# Hydrogen in a harmonic cage: how a polynomial benchmark responds

## Model and question

A nonrelativistic, spinless electron moves around a fixed nucleus of charge $Z$ at the centre of a spherical cage. In atomic units (energies in hartree, lengths in bohr),

$$H=-\tfrac12\nabla^2-\frac Zr+Fr+\tfrac12w^2r^2,\qquad w>0 .$$

The term $Fr$ is radial, so the angular momentum $l$ is conserved. We let $Z$ take any real value; hydrogen is $Z=1$. The spectrum is discrete. By Sturm's oscillation theorem the level $E_{i,l}$, counted upward from $i=0$ at fixed $l$, has $i$ radial nodes at $r>0$.

The reference model is hydrogen with $F=0$ and an assumed cage frequency $w=1$. We show below that it has an s level at $E=5/2$ with a closed-form wavefunction, which serves as a benchmark for variational energies.

**Question.** In which direction, and how far, does this level move when $Z$, $w$ or $F$ is raised by $\delta=0.1$? Which $F$ gives a benchmark for the ground state? How must the cage change if the degree of the polynomial in the wavefunction is raised?

## The truncation roots

Write the radial function as

$$R(r)=r^l e^{-wr^2/2-\alpha r}P(r),\qquad \alpha=F/w .$$

The Schrödinger equation becomes an equation of biconfluent Heun type,

$$rP''+2(l+1-\alpha r-wr^2)P'+\big\{[2E+\alpha^2-w(2l+3)]\,r+2Z-2\alpha(l+1)\big\}P=0 .$$

Let $P=\sum_{k=0}^n c_kr^k$ with $c_n\ne0$. The power $r^{n+1}$ fixes the energy,

$$E=w\left(n+l+\tfrac32\right)-\tfrac12\alpha^2, \tag{1}$$

and the powers $r^k$ with $k=0,\dots,n$ give

$$(k+1)(k+2l+2)\,c_{k+1}=2[\alpha(k+l+1)-Z]\,c_k-2w(n-k+1)\,c_{k-1}, \tag{2}$$

with $c_{-1}=c_{n+1}=0$. This is a tridiagonal eigenvalue problem for $Z$.

**Reality.** Put $c_k=d_kv_k$ with $d_0=1$ and $d_{k+1}/d_k=\sqrt{2w(n-k)/[(k+1)(k+2l+2)]}$. Equation (2) becomes $Jv=Zv$, where

$$J_{kk}=\alpha(k+l+1),\qquad J_{k,k+1}=J_{k+1,k}=-b_k,\qquad b_k=\sqrt{\tfrac12w(n-k)(k+1)(k+2l+2)} .$$

The matrix $J$ is real and symmetric, so its eigenvalues are real. Since $b_k>0$ for $k<n$, either end component of an eigenvector determines the rest. Hence $v_0$ and $v_n$ are nonzero and the $n+1$ roots are simple: $Z_0<Z_1<\dots<Z_n$.

**Node ordering.** The Hellmann–Feynman theorem gives

$$\frac{\partial E}{\partial Z}=-\Big\langle\frac1r\Big\rangle<0,\qquad \frac{\partial E}{\partial w}=w\langle r^2\rangle>0,\qquad \frac{\partial E}{\partial F}=\langle r\rangle>0. \tag{3}$$

Each curve $E_{i,l}(Z)$ therefore crosses the energy (1) at most once. A polynomial of degree $n$ has at most $n$ positive zeros, so the $n+1$ roots occupy the curves $i=0,\dots,n$, one each. A higher curve needs a larger $Z$ to come down to the same energy. Thus **the root $Z_i$ lies on the curve with $i$ nodes**.

**Motion of the roots.** For normalised $v$, the same theorem applied to $J$ gives

$$\frac{\partial Z_i}{\partial\alpha}=\sum_{k=0}^n(k+l+1)\,v_k^2, \tag{4}$$

which for $n\ge1$ lies strictly between $l+1$ and $n+l+1$. At $F=0$ all roots scale as $\sqrt w$, and the substitution $v_k\to(-1)^kv_k$ turns $J$ into $-J$, so $Z_i=-Z_{n-i}$. Then $Z_0\le0$: with $F=0$, no solution of this polynomial form is the ground state of caged hydrogen.

## The reference state and its variational check

For $n=1$ and $l=0$,

$$Z_{0,1}=\tfrac12\left(3\alpha\mp\sqrt{\alpha^2+4w}\right),\qquad P=1+(\alpha-Z)r. \tag{5}$$

At $w=1$ and $F=0$ the roots are $\mp1$. Hydrogen is the upper root, so $E=5/2$ is the one-node level $E_{1,0}$, with $R=(1-r)e^{-r^2/2}$. For this state

$$\mu\equiv\Big\langle\frac1r\Big\rangle=\frac{\int_0^\infty r(1-r)^2e^{-r^2}dr}{\int_0^\infty r^2(1-r)^2e^{-r^2}dr}=\frac{8-4\sqrt\pi}{5\sqrt\pi-8}=1.0556.$$

For the Rayleigh–Ritz calculation of s levels, take the $N$ functions $x^je^{-x^2/2}$ with $x=\sqrt w\,r$ and $j=0,\dots,N-1$. Define $I_m=\tfrac12\Gamma\big(\tfrac{m+1}2\big)$ and $s=j+k$. After a common factor is dropped, the overlap and Hamiltonian matrices are

$$S_{jk}=I_{s+2},\qquad H_{jk}=w\left(\tfrac12jk\,I_s+\tfrac32I_{s+2}\right)-Z\sqrt w\,I_{s+1}+\frac F{\sqrt w}\,I_{s+3}.$$

By the min–max theorem, the ordered solutions of $\det(H-ES)=0$ are upper bounds to $E_{0,0},E_{1,0},\dots$ in turn. We use $N=8$ unless stated otherwise.

The two lowest Ritz values of the reference model are 0.17967 and 2.50000. The second reproduces $5/2$ because the basis contains the reference state. The first lies below $5/2$ without violating the variational principle, since it bounds the nodeless level.

## Changes 1 to 3: small steps

**1. Raise the nuclear charge.** By (3) the level falls, with slope $-\mu$.

**2. Stiffen the cage.** By (3) the level rises. To find the slope, follow the root $Z_1=\sqrt w$, along which (1) gives $E=5w/2$. At $w=1$ the chain rule reads $\tfrac52=\partial_wE-\tfrac12\mu$, so at fixed charge

$$\partial_wE=\tfrac52+\tfrac12\mu=3.0278.$$

This exceeds the slope $5/2$ of (1), because along the root the growing charge cancels part of the rise.

**3. Switch on the linear term.** By (3) the level rises, although (1) has no term linear in $F$. At $w=1$ we have $\alpha=F$, and (5) gives $dZ_1/dF=3/2$ at $F=0$. The chain rule along this root reads $0=\partial_FE-\tfrac32\mu$, so

$$\partial_FE=\tfrac32\mu=1.5834.$$

**Calculation.** The first-order prediction is the slope times $\delta$. The calculated shift is the second Ritz value at the changed parameter minus $5/2$.

| Change | Predicted shift (hartree) | Ritz shift (hartree) |
|---|---|---|
| $Z\to1+\delta$ | -0.1056 | -0.1060 |
| $w\to1+\delta$ | 0.3028 | 0.3039 |
| $F\to\delta$ | 0.1583 | 0.1574 |

All three signs are as predicted, and the sizes agree within 2 per cent. The largest change in these Ritz values between $N=6$ and $N=8$ is 5 × 10⁻⁸ hartree.

## Change 4: raise $F$ until the benchmark is a ground state

**Reasoning.** Keep $w=1$, $n=1$ and $l=0$. The nodeless root $Z_0$ has to climb from $-1$ to $+1$. By (4) its slope lies between 1 and 2, so the required $F$ lies between 1 and 2. By (3) the ground level rises on the way, and by (1) it ends between $1/2$ and 2.

**Calculation.** Setting $Z=w=1$ in (5) gives $(1-\alpha)(1-2\alpha)=1$. The solution $\alpha=0$ is the reference state. The other solution, $\alpha=F=3/2$, has $Z_0=1$ and

$$R=\left(1+\tfrac12r\right)e^{-r^2/2-3r/2},\qquad E_{0,0}=\tfrac{11}8 .$$

This is 1.195 hartree above the lowest Ritz value at $F=0$. Because of the factor $e^{-3r/2}$, no finite basis of our form contains this state, and the benchmark measures the variational error:

| $N$ | Lowest Ritz value minus $11/8$ (hartree) |
|---|---|
| 2 | 0.12 |
| 3 | 0.0094 |
| 4 | 2.6 × 10⁻⁴ |

The errors are positive and decrease as the basis grows.

The strength $F$ of the linear term is varied in the figure at $Z=w=1$ and $l=0$, with the two lowest Ritz values for $N=8$, the first-order prediction of Change 3 and the energy (1) for $n=1$ plotted against it. Both levels rise while the energy (1) falls, so it meets each of them only once. It meets the one-node level at $F=0$, $E=5/2$, and the ground level at $F=3/2$, $E=11/8$: these are the two benchmarks.

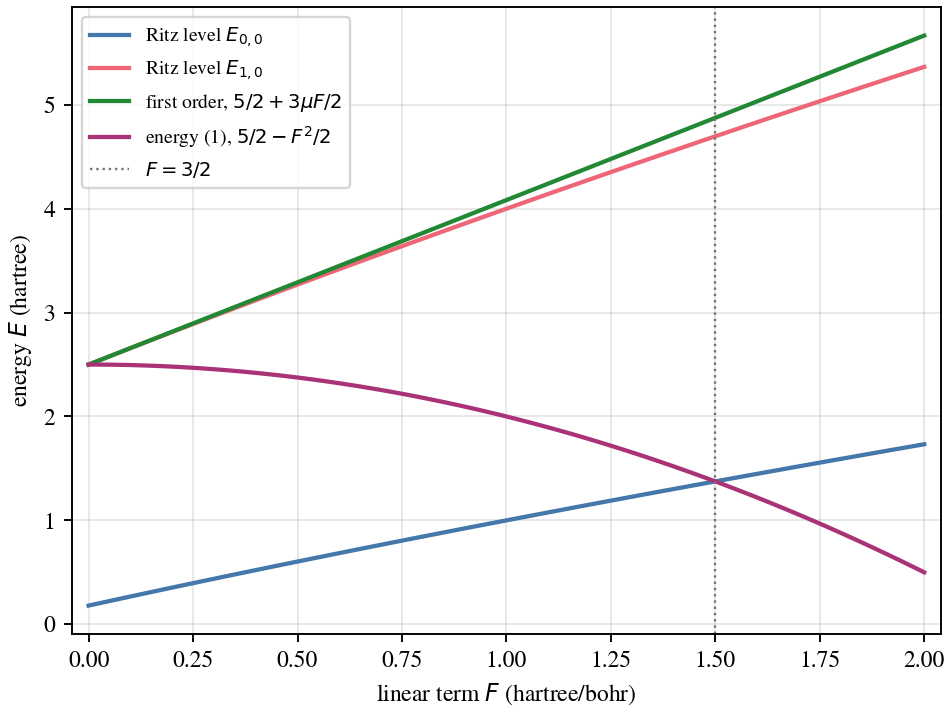

## Change 5: raise the degree to $n=2$

**Reasoning.** Keep $Z=1$, $F=0$ and $l=0$. By the symmetry of the roots they are $-\zeta\sqrt w$, $0$ and $\zeta\sqrt w$ with $\zeta>0$. Hydrogen must be the root $Z_2$, so the benchmark gains a node and requires $w=1/\zeta^2$.

The off-diagonal elements are now given by $b_0=\sqrt{2w}$ and $b_1=\sqrt{3w}$. Eigenvalue interlacing with the lower $2\times2$ block of $J$ gives $\zeta\ge\sqrt3$, and Gershgorin's theorem gives $\zeta\le\sqrt2+\sqrt3$. The cage must therefore be softened, to a frequency between 0.101 and $1/3$.

**Calculation.** The characteristic equation is $Z(Z^2-5w)=0$, so $w=1/5$. Equations (1) and (2) give

$$E_{2,0}=\tfrac7{10},\qquad P=1-r+\tfrac15r^2,$$

with two nodes, at $r=(5\mp\sqrt5)/2$. The three lowest Ritz values at $w=1/5$ are -0.44790, 0.22630 and 0.70000. The benchmark appears in third place, as the node ordering requires.